# Ambipolar parabolic constant of a growing fluoride layer

> A planar, compact fluoride layer of thickness $X$ grows on a metal by inward transport of F⁻, with a compensating electronic current. For constant ionic and electronic conductivities $\sigma_i$ and $\sigma_e$,
> $$X^2=Kt,\qquad K=\frac{2w}{e^2}\,\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}\,\Delta\mu ,\qquad X(0)=0 .$$
> Here $w$ is the layer volume per F atom and $\Delta\mu$ is the fall in F-atom chemical potential from the gas side to the metal side.

The comments below take this statement phrase by phrase.

**Conventions.** The elementary charge $e$ is positive. The coordinate $x$ is fixed to the fluoride lattice and runs from the gas face, $x=0$, to the metal face, $x=X$. Fluxes $J$ count particles per area and time and are positive towards the metal. Chemical potentials are per particle. For F⁻ and electrons the electrochemical potentials are $\eta_i=\mu_i-e\phi$ and $\eta_e=\mu_e-e\phi$, with $\phi$ the electric potential. The temperature is uniform, the metal cations are immobile in the layer, and the layer area is fixed.

## Comment 1, on "$e^2$"

**Problem 1.** Write the particle flux of each carrier in terms of its conductivity. Show what $\sigma_e$ means when both electrons and holes conduct.

**Solution.** Take a carrier of charge $ze$. At uniform composition Ohm's law gives the current density $-\sigma\,d\phi/dx$. Division by $ze$ turns it into a particle flux:
$$J=-\frac{\sigma}{ze}\frac{d\phi}{dx}=-\frac{\sigma}{z^2e^2}\frac{d(ze\phi)}{dx}.$$
One factor $ze$ converts current to particles, and the other converts the gradient of potential to a gradient of energy. When composition varies too, the driving gradient in linear response is that of the full electrochemical potential. With each carrier driven by its own gradient alone, and $z^2=1$,
$$J_i=-\frac{\sigma_i}{e^2}\frac{d\eta_i}{dx},\qquad J_e=-\frac{\sigma_e}{e^2}\frac{d\eta_e}{dx}.$$

Holes in local equilibrium with electrons have $\eta_h=-\eta_e$. Let $\sigma_n$ and $\sigma_h$ be the electron and hole conductivities. A hole moving inward counts as an electron moving outward, so the net electron flux is
$$J_n-J_h=-\frac{\sigma_n}{e^2}\frac{d\eta_e}{dx}-\frac{\sigma_h}{e^2}\frac{d\eta_e}{dx}.$$
The expression for $J_e$ therefore holds with $\sigma_e=\sigma_n+\sigma_h$.

## Comment 2, on "compensating electronic current"

**Problem 2.** No external circuit joins the two faces, and no charge accumulates in the layer. Eliminate the electric potential and find the fluorine flux. How is $\Delta\mu$ shared between the two carriers?

**Solution.** Both carriers have charge $-e$, so zero net current means
$$-e(J_i+J_e)=0,\qquad J_e=-J_i .$$
F⁻ moves inward while electrons move outward. Local equilibrium of F + e⁻ ⇌ F⁻ adds the relation
$$\mu_F=\eta_i-\eta_e .$$
The potential $\phi$ cancels in this difference, as it must for a neutral atom. With $J=J_i$, the flux laws give
$$\frac{d\mu_F}{dx}=\frac{d\eta_i}{dx}-\frac{d\eta_e}{dx}=-e^2J\left(\frac1{\sigma_i}+\frac1{\sigma_e}\right).$$
Hence
$$J=-\frac{\sigma_a}{e^2}\frac{d\mu_F}{dx},\qquad \sigma_a=\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}.$$

The two resistivities add, because the same particle flux has to pass through both processes. Replacing $\sigma_a$ by the total conductivity $\sigma_i+\sigma_e$ would multiply the flux by
$$\frac{(\sigma_i+\sigma_e)^2}{\sigma_i\sigma_e}\ge 4,$$
where the bound follows from $(\sigma_i-\sigma_e)^2\ge0$.

Inserting $J$ into the separate flux laws gives the shares:
$$\frac{d\eta_i}{dx}=\frac{\sigma_e}{\sigma_i+\sigma_e}\frac{d\mu_F}{dx},\qquad
\frac{d\eta_e}{dx}=-\frac{\sigma_i}{\sigma_i+\sigma_e}\frac{d\mu_F}{dx}.$$
The less conductive carrier takes the larger share. Since $\mu_F$ falls inward, $\eta_e$ rises inward. For constant conductivities it is higher at the metal face by
$$\Delta\eta_e=\frac{\sigma_i}{\sigma_i+\sigma_e}\,\Delta\mu .$$
Zero net current is thus compatible with a difference in electron electrochemical potential across the layer. That difference drives the electrons outward.

## Comment 3, on "layer volume per F atom"

**Problem 3.** Relate $J$ to $dX/dt$, and show that $J$ has the same value at every depth. What is $w$ for a fluoride MF$_m$ whose formula unit occupies the volume $v$?

**Solution.** Compactness and fixed stoichiometry mean that the layer holds $1/w$ fluorine atoms per volume everywhere. Between a plane at depth $x$ and the metal face there are $(X-x)/w$ fluorine atoms per area. These atoms enter through the plane, so
$$J(x)=\frac{d}{dt}\frac{X-x}{w}=\frac1w\frac{dX}{dt}.$$
The right side does not contain $x$, which proves that the flux is uniform.

For MF$_m$ the new solid forms at the metal face by
$$\mathrm{M}+m\,\mathrm{F^-}\rightarrow \mathrm{MF}_m+m\,\mathrm{e^-}.$$
One formula unit needs $m$ arriving ions, and therefore
$$w=\frac vm .$$
Using $v$ in place of $w$ would make $K$ too large by the factor $m$. The volume of the consumed metal does not enter, because $X$ measures the thickness of fluoride and not the displacement of its outer face relative to the original metal surface.

## Comment 4, on "constant conductivities"

**Problem 4.** Integrate the flux law across the layer without assuming constant $\sigma_a$. Then evaluate the result for constant $\sigma_i$ and a hole conductivity that follows the local fluorine potential.

**Solution.** At a given time $J$ is uniform, so
$$JX=\frac1{e^2}\int_{\mu_m}^{\mu_g}\sigma_a\,d\mu_F ,$$
where $\mu_g$ and $\mu_m$ are the values of $\mu_F$ at the gas and metal faces. For constant conductivities this becomes
$$JX=\frac{\sigma_a\Delta\mu}{e^2},\qquad \Delta\mu=\mu_g-\mu_m .$$

In general the constant $\sigma_a$ is replaced by the mean over chemical potential,
$$\bar\sigma=\frac1{\Delta\mu}\int_{\mu_m}^{\mu_g}\sigma_a\,d\mu_F .$$

Now let the ionic defects have a fixed concentration, so that $\mu_i$ is uniform. Let the electronic carriers be dilute holes of constant mobility. From $\mu_F=\mu_i-\mu_e$ and $\mu_h=-\mu_e$, the hole concentration is proportional to $\exp(\mu_F/k_BT)$. Thus
$$\sigma_e=\sigma_m\exp\frac{\mu_F-\mu_m}{k_BT},\qquad d\mu_F=k_BT\,\frac{d\sigma_e}{\sigma_e}.$$
With $\sigma_g$ the hole conductivity at the gas face and $\sigma_m$ that at the metal face,
$$\bar\sigma=\frac{k_BT}{\Delta\mu}\int_{\sigma_m}^{\sigma_g}\frac{\sigma_i\,d\sigma_e}{\sigma_i+\sigma_e}
=\frac{\sigma_i k_BT}{\Delta\mu}\ln\frac{\sigma_i+\sigma_g}{\sigma_i+\sigma_m}.$$

Two limits check the formula. If $\sigma_i\ll\sigma_m$, the logarithm tends to $\Delta\mu/k_BT$ and $\bar\sigma$ tends to $\sigma_i$. If $\sigma_g\ll\sigma_i$, expansion of the logarithm gives $\bar\sigma\to k_BT(\sigma_g-\sigma_m)/\Delta\mu$. In the second limit the electronic carriers set the growth.

## Comment 5, on "$X^2=Kt$"

**Problem 5.** Obtain the growth law for an initial thickness $X_0$. Then compare one exposure of length $t$ with $n$ exposures of length $t/n$, each followed by complete removal of the fluoride.

**Solution.** For constant conductivities and constant $\Delta\mu$, Problems 3 and 4 combine to
$$X\frac{dX}{dt}=\frac{w\sigma_a\Delta\mu}{e^2}.$$
The left side is $\tfrac12\,d(X^2)/dt$, which is the origin of the factor 2 in $K$:
$$X^2-X_0^2=\frac{2w\sigma_a\Delta\mu}{e^2}\,t=Kt .$$
With $X_0=0$ this is the stated result. A constant $k$ defined by $X^2=2kt$ has the value $K/2$. The growth rate for $X_0=0$ is
$$\frac{dX}{dt}=\frac{X}{2t}.$$

If every removal step restores $X_0=0$, the summed fluoride thickness is
$$n\sqrt{\frac{Kt}{n}}=\sqrt n\,\sqrt{Kt}.$$
Splitting the same total exposure into $n$ parts therefore converts $\sqrt n$ times as much metal.

## Comment 6, on "the fall in F-atom chemical potential"

**Problem 6.** The gas is ideal F₂ at pressure $p$, and both faces are in local equilibrium. Find $\Delta\mu$ for MF$_m$ in terms of the standard Gibbs energy $g^\circ$ released by M + $(m/2)$F₂ → MF$_m$.

**Solution.** At the gas face F₂ ⇌ 2F gives
$$\mu_g=\frac12\left(\mu^\circ_{\mathrm{F_2}}+k_BT\ln\frac p{p^\circ}\right).$$
At the metal face M + $m$F ⇌ MF$_m$ gives, for pure solids,
$$\mu_m=\frac{\mu_{\mathrm{MF}_m}-\mu_{\mathrm M}}m .$$
The released energy per formula unit is
$$g^\circ=\mu_{\mathrm M}+\frac m2\mu^\circ_{\mathrm{F_2}}-\mu_{\mathrm{MF}_m}.$$
Subtraction of the two face values yields
$$\Delta\mu=\frac{g^\circ}m+\frac{k_BT}2\ln\frac p{p^\circ}.$$
The divisor $m$ comes from the solid and the divisor 2 from the gas molecule. They coincide for a difluoride:
$$\Delta\mu=\frac12\left(g^\circ+k_BT\ln\frac p{p^\circ}\right)\qquad(m=2).$$

Setting $\Delta\mu=0$ defines the equilibrium pressure $p_{eq}=p^\circ\exp(-g^\circ/k_BT)$ of the difluoride. In terms of it,
$$\Delta\mu=\frac{k_BT}2\ln\frac p{p_{eq}},$$
so the layer grows for $p>p_{eq}$.

## Comment 7, on the whole result: NiF₂ on Ni in F₂

**Problem 7.** A model NiF₂ layer starts from bare Ni and obeys the premises above. Use the following data to find its parabolic constant, its thickness and the number of Ni atoms converted. Determine which conductivity has the greater influence.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 600 K | given |
| F₂ pressure $p$ | 10000 Pa | given |
| standard pressure $p^\circ$ | 100000 Pa | given |
| exposure time $t$ | 600 s | given |
| volume $v$ per NiF₂ unit | 34 Å³ | assumed |
| Gibbs energy $g^\circ$ at $T$ | 5.5 eV | assumed |
| ionic conductivity $\sigma_i$ | 2 × 10⁻⁹ S/m | assumed |
| electronic conductivity $\sigma_e$ | 5 × 10⁻¹⁰ S/m | assumed |

**Solution.** The formula NiF₂ gives $m=2$, hence $w=v/2=$ 17 Å³. The ambipolar conductivity is $\sigma_a=$ 4.00 × 10⁻¹⁰ S/m, and the chemical potential falls by $\Delta\mu=$ 2.69 eV. The parabolic constant follows as
$$K=\frac{2w\sigma_a\Delta\mu}{e^2},$$
with the value 0.228 nm²/s.

After 600 s the model layer is 11.7 nm thick. It still grows at $X/(2t)=$ 0.00975 nm/s. Each Ni atom in the layer accounts for one volume $v$, so $X/v=$ 344 Ni atoms per nm² have been converted.

A second exposure of equal length, without removal, adds $(\sqrt2-1)X=$ 4.85 nm. If the first layer is completely removed before the second exposure, the second exposure instead forms another 11.7 nm.

The influence of each conductivity follows from logarithmic derivatives:
$$\frac{\partial\ln K}{\partial\ln\sigma_e}=\frac{\sigma_i}{\sigma_i+\sigma_e},\qquad
\frac{\partial\ln K}{\partial\ln\sigma_i}=\frac{\sigma_e}{\sigma_i+\sigma_e}.$$
Their values are 0.800 and 0.200. The electronic conductivity has the greater influence here because it is the smaller of the two. Doubling $\sigma_e$ at fixed $\sigma_i$ increases the thickness by 29.1 %, whereas doubling $\sigma_i$ at fixed $\sigma_e$ increases it by 5.41 %.

The logarithmic derivative $\partial\ln K/\partial\ln\sigma_e$ is the slope of $K$ against $\sigma_e$ on logarithmic axes, plotted here with $\sigma_i$ fixed at 2 × 10⁻⁹ S/m and the other data as in the table. The slope falls from nearly 1, where $K$ follows the electronic limit $\sigma_a=\sigma_e$, to nearly 0, where $K$ levels off at the ionic limit $\sigma_a=\sigma_i$. The two limits cross at $\sigma_e=\sigma_i$, where the full result is half of either, and the assumed $\sigma_e$ lies on the electronic side of this crossing.

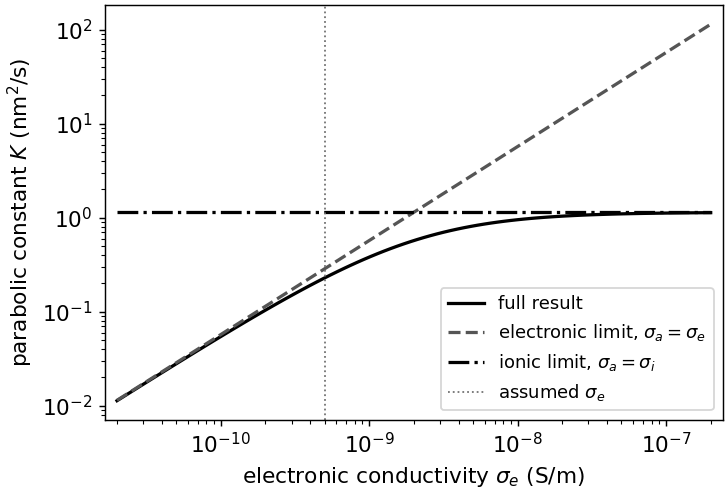

Pressure enters through a logarithm added to $g^\circ$. A tenfold higher F₂ pressure, with both conductivities held fixed, increases the thickness by 1.10 %.

The electron electrochemical potential is higher at the Ni face by $\Delta\eta_e=$ 2.15 eV. This is the larger share of $\Delta\mu$, in agreement with the electronic limitation. These numbers belong to the model defined by the assumed parameters; the parabolic relation itself rests on the premises stated in the comments.